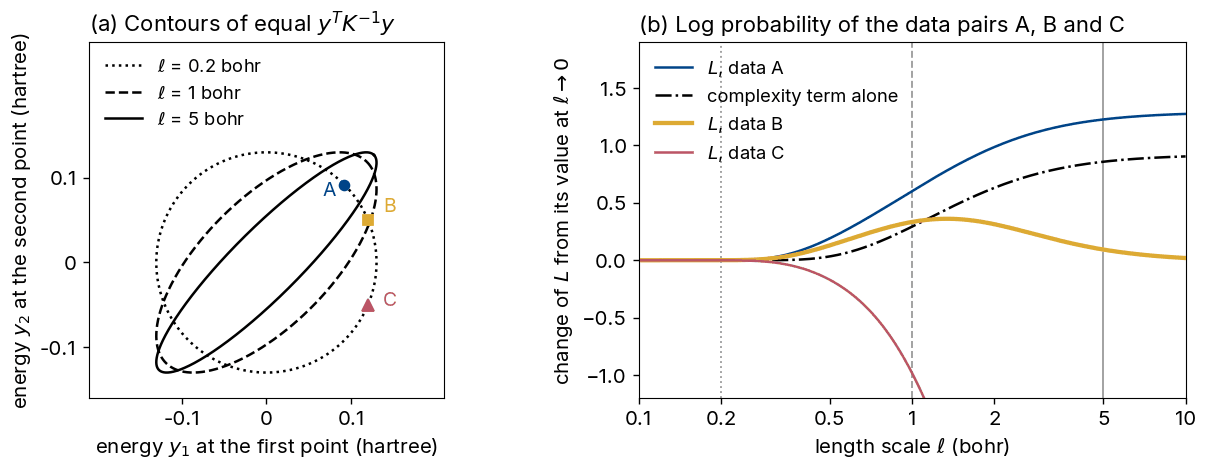

**Panel (a), the three outlines.** Two atoms have an energy at each of two separations, 0.8 bohr apart. Before seeing data, a statistical model supposes that these energies lie on a smooth random curve with a typical size of 0.1 hartree, plus independent noise of 0.03 hartree. The length scale $\ell$ says over what distance the curve keeps its value. The matrix $K$ collects the resulting variances and covariances, and each outline encloses the same share of the probability, about 54%. Notice that all three would just fit into one and the same square. Changing $\ell$ leaves the range of each energy alone untouched; it changes only how closely the two must agree.

**Panel (a), the waist of the solid ellipse.** Measured from the centre, this ellipse reaches about 0.18 hartree along its long axis and 0.04 along its short one. The dotted circle has radius 0.13. The ratio of areas is therefore $0.18\times0.04/0.13^2\approx0.43$. The same probability is packed into less than half the area, so the density rises on average by a factor $1/0.43$, whose natural logarithm is about 0.84. Now follow the solid vertical line in (b) up to the dash-dotted curve: its height there is this gain, within reading accuracy. This "complexity term" rewards a model for allowing fewer kinds of data.

**Panel (a), points A, B and C.** These are three invented data pairs, all on the dotted circle, so with $\ell$ very short the model finds them equally probable. $L$ is the natural logarithm of the probability density that the model gives to a pair. Panel (b) shows how $L$ changes from this common starting value, so the heights of the three coloured curves can be compared directly. As $\ell$ grows, the ellipse narrows, and each pair's fate depends on where it sits.

**Panel (b), where yellow crosses dash-dotted.** The yellow curve is the complexity gain plus the change in how well the model fits pair B. At the crossing, the second part is zero: the ellipse for this $\ell$ passes exactly through B. Panel (a) shows how close the dashed ellipse already comes to doing so. To the right of the crossing, B lies outside its ellipse and fits worse than it did at the start.

**Panel (b), the top of the yellow curve.** The peak comes after the crossing, so the preferred model is not the one that fits B best. For a short stretch, narrowing the ellipse still earns more than the growing misfit costs. At the top the two rates cancel, and a preferred length scale exists. It is only weakly preferred: a height of about 0.36 means a density $e^{0.36}\approx1.4$ times that at very short $\ell$. The curve ends almost as low as it began, so pair B hardly tells a smooth curve from a rough one.

**Panel (b), the blue curve, which has no top.** Pair A consists of two equal energies, so it lies on the long axis of every ellipse. Narrowing never leaves it outside, and longer $\ell$ is always better. What does B have that A lacks? Subtract B's two coordinates in (a), and compare the result with the difference that noise alone would typically produce, $\sqrt2\times0.03\approx0.042$ hartree. B's difference is clearly larger. A nearly constant curve plus noise explains it poorly, and this is what turns the yellow curve down again.

**Panel (b), the right-hand end of the yellow curve.** The descent flattens instead of plunging. Even when the smooth curve is practically constant between the two separations, noise still lets the energies differ, so the ellipse keeps a finite width. Without noise it would shrink to a line, B would be left off it, and $L$ would fall without limit.

**Panel (b), the red curve.** C is B with the sign of one energy reversed. It receives exactly the same complexity gain, yet its curve only falls. The narrowing ellipse leaves C outside from the beginning, and the loss of fit always outweighs the gain. For this pair the model does best with $\ell$ so short that the two energies know nothing of each other.